# Comments on the critical grazing angle: a ruthenium mirror at 6.7 nm

**The line under comment.** *For weak absorption and small $\delta$, total external reflection occurs below the grazing angle*

$$\theta_c=\sqrt{2\delta}=\lambda\sqrt{\frac{r_e n_a f_1}{\pi}} .$$

Here $\lambda$ is the vacuum wavelength, $r_e=e^2/(4\pi\varepsilon_0 m_e c^2)$ the classical electron radius, $n_a$ the number of atoms per volume and $f_1>0$ the real part of the atomic scattering factor in the forward direction. Light comes from vacuum onto a flat, thick, uniform mirror.

**The question.** A ruthenium mirror is modelled with an assumed density $n_a=$ 7 × 10²² cm$^{-3}$ and an assumed $f_1=$ 14 at 6.7 nm. In which direction, and how far, does $\theta_c$ move under each of these changes?

- A. The wavelength is raised to 6.9 nm.
- B. The film contains 10 percent voids by volume.
- C. The mirror is heated by 100 K and expands freely.
- D. The film is stretched in its plane by 0.5 percent.
- E. Absorption is switched on.
- F. With absorption on and the mirror angle held fixed, the voids of change B are introduced. Here the reflectance is asked for.

Angles and reflectances below belong to this model. Comments 1 to 5 supply the steps behind the line, and comments 6 to 11 answer the question.

## Comment 1, on "$\delta$": where the atoms enter

Take fields that vary as $e^{-i\omega t}$, and let each atom respond to the mean field like $f_1$ free electrons. Newton's law for one electron, $-m_e\omega^2x=-eE$, gives $x=eE/(m_e\omega^2)$. Its dipole moment $-ex$ points against the field. Summing over the atoms gives the relative permittivity

$$\varepsilon=1-\chi,\qquad \chi=\frac{n_a f_1e^2}{\varepsilon_0m_e\omega^2}=\frac{r_e n_a f_1\lambda^2}{\pi},$$

where the last step uses $\omega=2\pi c/\lambda$ and the definition of $r_e$.

The refractive index is $n=\sqrt{1-\chi}=1-\delta$. Squaring gives $2\delta-\delta^2=\chi$, so to first order $\delta=\chi/2$. This is the passage from $\sqrt{2\delta}$ to the expression with $r_e$, and it uses small $\delta$ once.

## Comment 2, on "grazing angle": which angle, and why a cosine

The angle $\theta$ is measured from the surface. With $k=2\pi/\lambda$, the incident wave has the component $k\cos\theta$ along the surface and $k_z=k\sin\theta$ normal to it. A uniform surface preserves the component along it. Inside the mirror the squared wavenumber is $\varepsilon k^2$, so the normal component obeys

$$k_z'^2=k^2(\varepsilon-\cos^2\theta)=k^2(\sin^2\theta-\chi).$$

It vanishes at $\sin\theta=\sqrt\chi$, which is the same condition as $\cos\theta=n$. Replacing the sine by its argument gives $\theta_c=\sqrt\chi$. This is the second use of small $\delta$.

For the model, $\chi=$ 0.0395 and $\theta_c=$ 0.199 rad, or 11.4 degrees.

## Comment 3, on "total": why nothing is lost below the angle

Let the electric field be parallel to the surface. Continuity of the field and of its normal derivative gives $1+r=t$ and $k_z(1-r)=k_z't$. Eliminating $t$,

$$r=\frac{k_z-k_z'}{k_z+k_z'} .$$

For $\sin^2\theta<\chi$ the root that decays into the mirror is $k_z'=i\kappa$ with $\kappa>0$. Numerator and denominator are then complex conjugates, and $|r|^2=1$.

For the other polarisation, Fresnel's formula has $\varepsilon k_z$ in place of $k_z$. Since $\varepsilon$ is real here, the two parts are again conjugates up to a sign convention for $r$, and the reflectance is again 1. The critical angle is therefore the same for both polarisations.

## Comment 4, on "small $\delta$": an offset is not an error of response

The condition of comment 2, solved without replacing the sine, reads

$$\theta_s=\arcsin\sqrt\chi=\sqrt\chi\left(1+\frac{\chi}{6}+\dots\right).$$

In the model $\theta_s$ is 0.200 rad, which exceeds $\sqrt\chi$ by 0.670 percent. This offset is larger than the heating effect found in comment 8. Can the short formula still predict that effect?

It can, because a response compares two angles that carry nearly the same offset. Differentiating $\theta_s$ gives

$$\frac{d\ln\theta_s}{d\ln\chi}=\frac{\tan\theta_s}{2\theta_s}=\frac12\left(1+\frac{\theta_s^2}{3}+\dots\right).$$

The short formula gives $1/2$. A small relative shift predicted with it must be multiplied by $\tan\theta_s/\theta_s=$ 1.014 to obtain the shift of $\theta_s$. The correction acts on the shift itself, so it leaves the sign unchanged.

## Comment 5: the rule of response

Taking the logarithm of the line under comment and differentiating,

$$\frac{d\theta_c}{\theta_c}=\frac{d\lambda}{\lambda}+\frac12\frac{dn_a}{n_a}+\frac12\frac{df_1}{f_1}.$$

Wavelength enters with weight 1, while density and scattering factor enter with weight $1/2$. The weights hold for small changes. For finite changes, the ratio of two values of $\theta_c$ is formed directly.

## Comment 6, change A: a longer wavelength

**Reasoning.** A longer wavelength means a lower frequency. The electrons then swing further in the same field, since $x\propto1/\omega^2$, and $\chi$ grows as $\lambda^2$. The square root turns this into growth proportional to $\lambda$. With $f_1$ fixed, the angle rises by the same fraction as the wavelength.

**Calculation.** From 6.7 nm to 6.9 nm,

$$\frac{\theta_c'}{\theta_c}=\frac{\lambda'}{\lambda},$$

which is a rise of 2.99 percent, or 5.93 mrad.

**The gap.** The symbol $f_1$ hides a dependence on wavelength. Let $f_1\propto\lambda^p$ between the two wavelengths. Then

$$\theta_c\propto\lambda^{1+p/2}.$$

A positive $p$ strengthens the rise, and a negative $p$ weakens it. At $p=-2$ the two influences cancel, and for $p<-2$ the sign of the response reverses. With an assumed $p=$ 0.5, the rise becomes 3.75 percent. A prediction for a change of wavelength therefore needs the slope of $f_1$ as well as its value.

## Comment 7, change B: voids in the film

**Reasoning.** Let the mirror respond through its mean density, with $f_1$ unchanged. Voids remove scatterers, $\chi$ falls in proportion, and the angle falls. The weight $1/2$ predicts a relative fall of half the void fraction $\phi$. The finite fall must be somewhat larger, because

$$\left(1-\frac{\phi}{2}\right)^2=1-\phi+\frac{\phi^2}{4}>1-\phi .$$

**Calculation.** With $n_a'=(1-\phi)n_a$,

$$\frac{\theta_c'}{\theta_c}=\sqrt{1-\phi}.$$

For 10 percent voids the angle falls by 5.13 percent, or 10.2 mrad.

**A combined change.** Changes A and B have opposite signs, so some void fraction cancels the change of wavelength. At fixed $f_1$ the product $\lambda^2n_a$ must stay constant, hence

$$\phi_0=1-\left(\frac{\lambda}{\lambda'}\right)^2 .$$

For the wavelengths of change A this is 5.71 percent. The 10 percent of change B exceed it, so A and B together lower the angle.

## Comment 8, change C: a hotter mirror

**Reasoning.** Free expansion spreads the same atoms over a larger volume. The density falls, and with it the angle. Three directions expand, each by the fraction $\alpha\Delta T$, and the square root halves the sum. The predicted relative change is

$$\frac{\Delta\theta_c}{\theta_c}\approx-\frac32\alpha\,\Delta T .$$

**Calculation.** The polycrystal mean of the linear expansion of ruthenium is $\alpha=$ 6.4 ppm/K at room temperature (compiled value, Wikipedia). Let the mirror start at room temperature, and let $\alpha$ and $f_1$ stay constant during heating. Then

$$\frac{\theta_c'}{\theta_c}=(1+\alpha\Delta T)^{-3/2}.$$

Heating by 100 K lowers the angle by 0.0959 percent, or 0.191 mrad.

**The same effect as a wavelength.** The original angle returns if the wavelength is raised by the factor $(1+\alpha\Delta T)^{3/2}$, again at fixed $f_1$. At 6.7 nm this requires an increase of 6.43 pm. The density $n_a$ and the scattering factor cancel from this equivalence, so their assumed values do not affect it.

## Comment 9, change D: a stretched film

**Reasoning.** Stretching in the plane lowers the density, which lowers the angle. If the thickness stayed fixed, two directions would stretch by $\eta$ each, and the square root would give a relative fall of $\eta$. A film with a free surface also becomes thinner, which restores part of the density. The fall must then be smaller than $\eta$.

**Calculation.** Let the hexagonal $c$ axis stand normal to the film, with equal strains $\eta$ along both in-plane directions. Linear elasticity gives the normal stress

$$\sigma_{zz}=2C_{13}\eta+C_{33}\eta_z .$$

It vanishes at the free surface and throughout the uniformly strained film, so $\eta_z=-2(C_{13}/C_{33})\eta$. To first order the volume changes by the fraction $2\eta+\eta_z$, and the density by the opposite fraction. The rule of response gives

$$\frac{\Delta\theta_c}{\theta_c}=-\eta\left(1-\frac{C_{13}}{C_{33}}\right).$$

The compiled constants for hexagonal ruthenium are $C_{13}=$ 168 GPa and $C_{33}=$ 624 GPa (Mehl 1996). With these bulk values in the film and $f_1$ unchanged, a stretch of 0.5 percent lowers the angle by 0.365 percent, or 0.726 mrad.

Reversing the sign of $\eta$ reverses the response: in-plane compression raises the critical angle. The formula stops at first order because the elastic law used for $\eta_z$ is linear in strain.

## Comment 10, change E: what "weak absorption" means

**Reasoning.** Replace $f_1$ by $f_1-if_2$ with $f_2>0$. The permittivity becomes

$$\varepsilon=1-\chi+i\chi b,\qquad b=\frac{f_2}{f_1}.$$

The expression $\lambda\sqrt{r_en_af_1/\pi}$ contains no $f_2$, so the angle it names stays put. The reflectance does change. Without absorption $k_z'$ vanishes at the angle $\theta_s$ of comment 4. With absorption its square at $\theta_s$ is proportional to $b$, and $k_z'$ itself to $\sqrt b$. The loss of reflectance should therefore begin as a square root of the absorption.

**Calculation.** Measure the angle by $u=\sin\theta/\sqrt\chi$ and write $k_z'=k\sqrt\chi\,q$. For the electric field parallel to the surface,

$$\mathcal R=\left|\frac{u-q}{u+q}\right|^2,\qquad q=\sqrt{u^2-1+ib},$$

with the root whose real and imaginary parts are positive. At $\theta_s$, where $u=1$, the root is $q=\sqrt b\,e^{i\pi/4}$ and

$$\mathcal R_c=\frac{1+b-\sqrt{2b}}{1+b+\sqrt{2b}}=1-2\sqrt{2b}+\dots$$

With an assumed $f_2=$ 2, the ratio $b$ is 0.143. The reflectance at $\theta_s$ drops from 1 to 0.363.

If $f_2$ is cut to a quarter, the leading term predicts half the loss. The full expression gives $\mathcal R_c=$ 0.590. The original loss is 1.55 times the reduced one. This factor is below 2 because, with $s=\sqrt{2b}$,

$$\frac{1-\mathcal R_c(b)}{1-\mathcal R_c(b/4)}=2\,\frac{1+s/2+s^2/8}{1+s+s^2/2}<2 .$$

**Below $\theta_s$.** For fixed $u<1$ and small $b$, expansion of the root gives

$$q\approx i\sqrt{1-u^2}+\frac{b}{2\sqrt{1-u^2}} .$$

From $|u+q|^2-|u-q|^2=4u\,\mathrm{Re}\,q$, and from $|u+q|^2\to1$ as $b\to0$, it follows that

$$1-\mathcal R\approx\frac{2ub}{\sqrt{1-u^2}} .$$

Here the loss is linear in the absorption. "Total" in the line under comment thus denotes the limit $b\to0$. At finite $b$ the reflectance below $\theta_c$ is less than 1, and $\theta_c$ marks a scale of angle instead of a sharp edge.

The weaker the absorption, the closer the reflectance stays to 1 below $\theta_s$ and the more steeply it falls near that angle. The curves show $\mathcal R$ against $u$ for the electric field parallel to the surface, with $f_1=$ 14 held fixed and $f_2$ set to 0.2, 0.5 and 2.

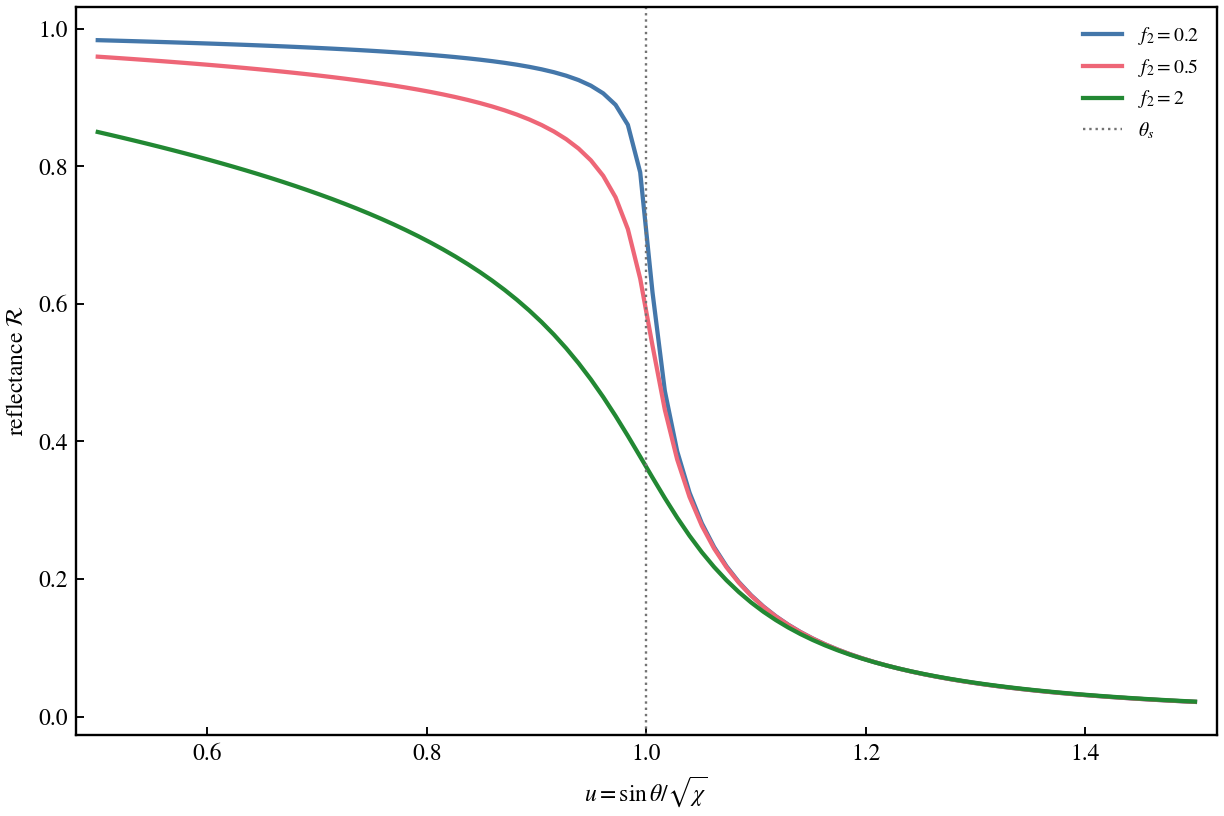

## Comment 11, change F: the mirror angle is held fixed

**Reasoning.** Set the absorbing mirror without voids at $u=$ 0.8, and then introduce the voids of change B. The ratio $b$ is unchanged, because density multiplies $f_1$ and $f_2$ alike. The scale $\sqrt\chi$ shrinks, so the same mirror angle corresponds to a larger value

$$u'=\frac{u}{\sqrt{1-\phi}} .$$

The linear loss of comment 10 grows with $u$, so the reflectance should fall. The same law predicts the factor by which the loss grows:

$$\frac{u'}{u}\sqrt{\frac{1-u^2}{1-u'^2}} .$$

**Calculation.** The new value is $u'=$ 0.843, still below 1, and the predicted factor is 1.18. The full reflectance formula gives 0.692 before the change and 0.652 after it. The loss grows by the factor 1.13. The sign agrees with the prediction, and the factor is smaller than the linear law gives, since $b$ is finite here.

## Comment 12: the answers side by side

| Change | Premise | Response of $\theta_c$ (percent) |
|---|---|---|
| A. Longer wavelength | $f_1$ fixed | +2.99 |
| B. Voids | mean density, $f_1$ fixed | −5.13 |
| C. Heating | free expansion, $f_1$ fixed | −0.0959 |
| D. In-plane stretch | free surface, $f_1$ fixed | −0.365 |
| E. Absorption | $f_1$ fixed | 0 |

For the stated changes, voids move the angle most and heating moves it least among the four nonzero responses. These four percentages contain neither the assumed density nor the assumed value of $f_1$, because both cancel from the ratio of angles. The shifts in mrad contain both through $\theta_c$. Change E leaves $\theta_c$ in place. For the electric field parallel to the surface, it lowers the reflectance at $\theta_s$ to 0.363; change F lowers the reflectance at a fixed setting from 0.692 to 0.652.